\section*{Bridge length and the rigidity of organosilicate networks}

\textbf{Lecturer:} Take an organosilicate backbone with $N$ silicon nodes, joined by oxygen bridges Si--O--Si and ethylene bridges Si--CH$_2$--CH$_2$--Si. Let $m$ be the mean number of bridges per silicon, and $b$ the mean number of backbone atoms inside a bridge, silicon excluded. An oxygen bridge has $b=1$ and an ethylene bridge has $b=2$. Bond lengths and bond angles are held fixed, while rotation about a bond costs nothing. I call the network isostatic when its degrees of freedom and its constraints balance per silicon as $N\to\infty$. The claim is
\begin{equation}
m_c=\frac{12}{5-b}.
\label{eq:claim}
\end{equation}

\textbf{Student:} You treat the bridge atoms as two-coordinated. Carbon has four bonds, so where did the hydrogens go?

\textbf{Lecturer:} Each hydrogen brings three coordinates. Its bond length removes one, and the direction of its bond, fixed relative to the carbon's two backbone bonds, removes two. It can be deleted without changing the balance. The count of angles agrees: a four-bonded carbon has five independent angles, of which two hydrogens take four and the backbone keeps one.

\textbf{Student:} And the methyl or hydroxyl groups on silicon sites that carry no bridge?

\textbf{Lecturer:} They are deleted too. Such a group hangs from one silicon and closes no path between silicon nodes, so it puts no condition on the backbone. Its own rotation is a local motion outside our count. I also require at least two bridges on every silicon.

\subsection*{First derivation: coordinates against lengths and angles}

\textbf{Lecturer:} Each bridge has two ends, so there are $mN/2$ bridges, or $m/2$ per silicon. They contribute $bm/2$ bridge atoms per silicon. With three Cartesian coordinates per atom, the number of coordinates per silicon is
\begin{equation}
n_d=3+\frac{3bm}{2}.
\end{equation}
A bridge with $b$ interior atoms has $b+1$ bonds, so the fixed lengths supply
\begin{equation}
n_s=\frac{(b+1)m}{2}.
\end{equation}

\textbf{Student:} Now the angles. A silicon with four bonds has six pairs of bonds, so I would count six.

\textbf{Lecturer:} The six are not independent. Four bond directions have eight coordinates, two each. Rotating all four together changes no angle, which removes three and leaves five. For two directions not on one line, or for $k\ge3$ directions not all in one plane, the number is $2k-3$. I take the bonds at every silicon to meet this condition.

\textbf{Student:} That holds for one silicon with $k$ bridges. The film has a distribution of $k$, and you have only its mean.

\textbf{Lecturer:} The expression is linear in $k$, so its average over the silicon nodes is $2m-3$ whatever the distribution, provided every node has $k\ge 2$. A bridge atom has $k=2$ and one angle. The angular constraints per silicon are therefore
\begin{equation}
n_a=2m-3+\frac{bm}{2}.
\end{equation}
Subtract the coordinates from the constraints:
\begin{eqnarray}
\Delta&=&n_s+n_a-n_d\nonumber\\
&=&\frac{(b+1)m}{2}+2m-3+\frac{bm}{2}-3-\frac{3bm}{2}\nonumber\\
&=&\frac{m(5-b)}{2}-6.
\label{eq:surplus}
\end{eqnarray}
Setting $\Delta=0$ with $b<5$ gives $m_c=12/(5-b)$. Oxygen bridges give 3 and ethylene bridges give 4.

\textbf{Student:} A free piece of film can still translate and rotate. Six motions survive even at $\Delta=0$, so your balance cannot mean that every constraint does independent work.

\textbf{Lecturer:} Correct. Let $F$ be the number of first-order motions, rigid ones included, and $S$ the number of dependent constraints. The rank of the constraint equations gives
\begin{equation}
F-S=-N\Delta .
\label{eq:rank}
\end{equation}
At $\Delta=0$ the six rigid motions force $S\ge 6$. Six dependent constraints amount to $6/N$ per silicon, which tends to zero. If $S/N$ tends to zero, then $F/N$ does as well, and no extensive set of free motions remains.

\textbf{Student:} Then for $\Delta>0$ the film is rigid?

\textbf{Lecturer:} Equation (\ref{eq:rank}) does not say that. It says that $\Delta>0$ forces at least $N\Delta$ dependent constraints, and that $\Delta<0$ forces at least $N|\Delta|$ motions. A floppy region could coexist with an overconstrained one at any sign of $\Delta$.

\subsection*{Second derivation: bond rotations against closed loops}

\textbf{Student:} I want a check that does not use the $2k-3$ formula or Cartesian coordinates.

\textbf{Lecturer:} Regard each backbone atom, together with the directions of its bonds, as a rigid star. When two stars share a bond of fixed length, their relative placement has one free parameter, the twist about that bond. The coordinates are now the twists, one for each bond:
\begin{equation}
T=\frac{(b+1)mN}{2}.
\end{equation}
Lengths and angles are built into the stars and need no further constraints.

\textbf{Student:} Then what stops the network from moving?

\textbf{Lecturer:} Its loops. Choose a spanning tree of the connected backbone, meaning a set of bonds that reaches every atom without forming a loop. Once one star is placed, the twists along the tree place all the others. Each bond outside the tree joins two stars that are already placed, so it closes one loop and demands that the two placements fit.

The backbone has $N+bmN/2$ atoms, and a spanning tree has one bond fewer than it has atoms. The number of bonds left over is
\begin{equation}
L=\frac{(b+1)mN}{2}-\left(N+\frac{bmN}{2}\right)+1
=\frac{mN}{2}-N+1 .
\label{eq:loops}
\end{equation}

\textbf{Student:} The bridge length has dropped out of $L$.

\textbf{Lecturer:} An added bridge atom brings one atom and one bond, so it creates no loop. It does bring one more twist. In this picture, that is the whole effect of a longer bridge.

\textbf{Student:} How many equations does one loop impose? Going round it must return the starting frame, and a rotation matrix has nine entries.

\textbf{Lecturer:} Near a closed configuration, the mismatch in orientation is a small rotation, described by a vector with three components. The mismatch in position has three more. A loop therefore imposes six equations, and the excess of twists over closure equations is
\begin{equation}
T-6L=\frac{(b+1)mN}{2}-6\left(\frac{mN}{2}-N+1\right).
\label{eq:closure}
\end{equation}
Divide by $N$ and let $N\to\infty$:
\begin{equation}
\frac{T-6L}{N}\to\frac{(b+1)m}{2}-3m+6
=6-\frac{m(5-b)}{2}.
\end{equation}
This vanishes at $m=12/(5-b)$, which is equation (\ref{eq:claim}) again.

\textbf{Student:} You counted six equations, but you have not shown that they are independent.

\textbf{Lecturer:} Here is a ring in which they are. Put seven atoms, $j=0,\dots,6$, at the dimensionless positions
\begin{equation}
\mathbf r_j=\left(\cos\frac{2\pi j}{7},\;\sin\frac{2\pi j}{7},\;
\frac12\cos\frac{4\pi j}{7}+\frac13\sin\frac{6\pi j}{7}\right),
\end{equation}
and let $\mathbf d_j=\mathbf r_{j+1}-\mathbf r_j$, with $\mathbf r_7=\mathbf r_0$. A twist rate $\omega_j$ about bond $j$, divided by the bond length, gives a coefficient $c_j=\omega_j/|\mathbf d_j|$. To first order, the ring stays closed if
\begin{equation}
\sum_{j=0}^{6}c_j\,\mathbf d_j=0,\qquad
\sum_{j=0}^{6}c_j\,\mathbf r_j\times\mathbf d_j=0 .
\label{eq:ring}
\end{equation}
Let $A$ be the $6\times7$ matrix of these equations. The smallest eigenvalue of $AA^{T}$ is 0.129, which is positive. The six equations are independent, and the ring keeps $7-6=1$ internal motion.

\textbf{Student:} And if I flatten the ring?

\textbf{Lecturer:} With every atom in the plane $z=0$, the $z$ component of the first sum vanishes identically, and so do the $x$ and $y$ components of the second. At most three equations survive. Independence thus depends on the geometry and has to be listed as an assumption.

\subsection*{Mixed bridges in the ethylene-bridged film}

\textbf{Student:} Your film has both kinds of bridge. Which threshold applies, 3 or 4?

\textbf{Lecturer:} If a fraction $x$ of the bridges is ethylene, then $b=(1-x)+2x=1+x$, and
\begin{equation}
m_c=\frac{12}{4-x}.
\end{equation}
Now build the film from units in which one ethylene bridge joins two silicon atoms. Each silicon has three further sites, and a fraction $q$ of these sites belongs to oxygen bridges. Then
\begin{equation}
m=1+3q,\qquad x=\frac1m,\qquad b=1+\frac1m .
\end{equation}

\textbf{Student:} So $x$ changes as the film condenses, and I cannot hold it fixed while I raise $m$.

\textbf{Lecturer:} That is why we insert it before solving. Equation (\ref{eq:surplus}) becomes
\begin{equation}
\Delta=\frac{4m-1}{2}-6=6q-\frac92 .
\end{equation}
Balance occurs at $m=13/4$, which means $q=3/4$. On average a silicon then has one ethylene bridge and $9/4$ oxygen bridges.

Inserting $b=1+1/m$ before solving for balance gives the mixed film its own line of $\Delta$ against $m$, plotted here with the lines for oxygen bridges only, $b=1$, and ethylene bridges only, $b=2$. The mixed film crosses zero between the two pure networks, closer to the oxygen threshold at $m=3$ than to the ethylene threshold at $m=4$.

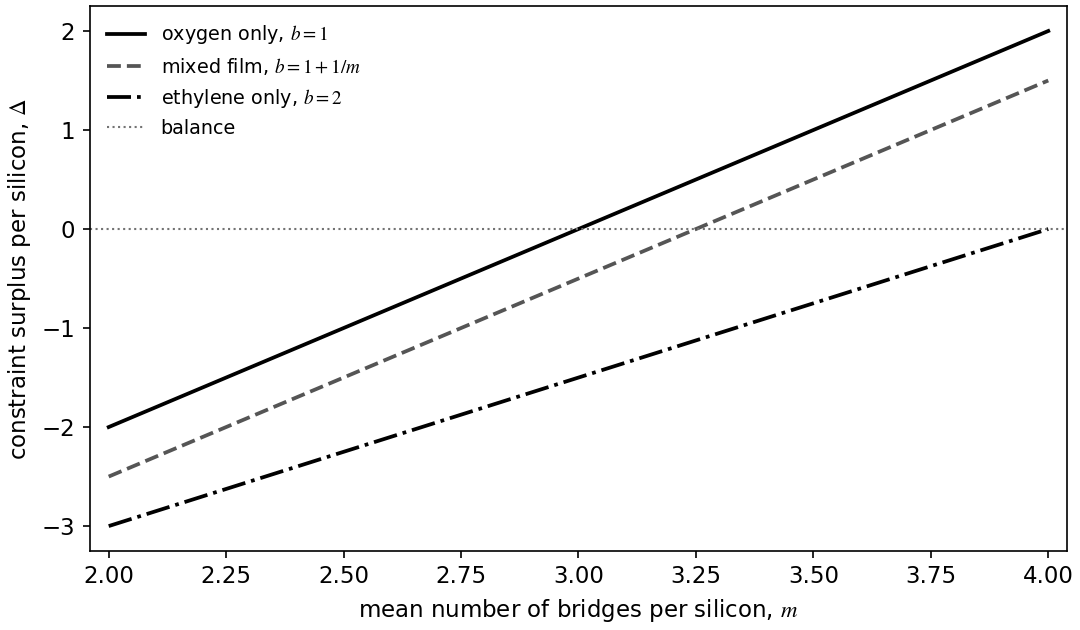

\textbf{Student:} Give me one film on each side.

\textbf{Lecturer:} Take two model films. At $q=0.7$ there are 0.300 more coordinates than constraints per silicon, so at least that many motions per silicon exist. At $q=0.85$ there are 0.600 more constraints than coordinates. At complete condensation, $q=1$, the surplus is $3/2$ per silicon.

\textbf{Student:} What if I replace every oxygen bridge by an ethylene bridge?

\textbf{Lecturer:} Then $b=2$ and $m_c=4$. Silicon has four bonds here, so $m\le4$, and balance requires every silicon site to carry a bridge. For $2<b<5$ the formula asks for more than four bridges, and the four-bonded network cannot reach balance.

\subsection*{What each route assumes}

\textbf{Student:} The two routes agree. Does that prove the assumptions?

\textbf{Lecturer:} No. It checks the counting. Both routes take lengths and angles as fixed and twists as free, and both let $N\to\infty$. Both also require that the bonds at a backbone atom do not all lie on one line and, where there are three or more, not all in one plane, so that fixed angles hold their directions rigidly together. If the two bonds of a bridge atom were collinear, the first-order change of its angle would no longer be a regular constraint, and the two twists would turn about the same axis.

\textbf{Student:} Now separate them. What does the first route assume?

\textbf{Lecturer:} The first route assumes:
\begin{itemize}
\item every silicon has at least two bridges, so that $2k-3$ applies at each node;
\item the length and angle constraints of different atoms are independent, up to a number $S$ with $S/N\to0$.
\end{itemize}
It does not use connectedness in the count.

\textbf{Student:} And the second?

\textbf{Lecturer:} The second route assumes:
\begin{itemize}
\item each atom and its bond directions form a rigid star;
\item the backbone is connected, which supplies the $+1$ in equation (\ref{eq:loops});
\item the six closure equations of each loop are independent of one another and of those of other loops, up to a number that vanishes per silicon.
\end{itemize}

\textbf{Student:} Could one independence assumption hold while the other fails?

\textbf{Lecturer:} Not under the shared premises. Equation (\ref{eq:closure}) can be rearranged to
\begin{equation}
T-6L=-N\Delta-6 .
\end{equation}
The twists describe the same motions as the Cartesian coordinates, with the six rigid motions left out. The number of internal motions is therefore $F-6$ in both descriptions, and the number of dependent conditions must be the same $S$.

\textbf{Student:} Then let me attack a shared premise. Suppose the angle at oxygen is free.

\textbf{Lecturer:} Let $g$ be the mean number of freed bridge-atom angles per bridge. The first route loses $gm/2$ constraints per silicon, and the second gains $gm/2$ coordinates. Either way,
\begin{equation}
m_c=\frac{12}{5-b-g}.
\end{equation}
A freed angle shifts the threshold exactly as an extra bridge atom does. If all oxygen angles are free and all carbon angles are intact, then $g=1-x$ and $b+g=2$. The threshold becomes 4 for every mixture of the two bridges. The value 3 for oxygen bridges therefore rests on intact oxygen angles.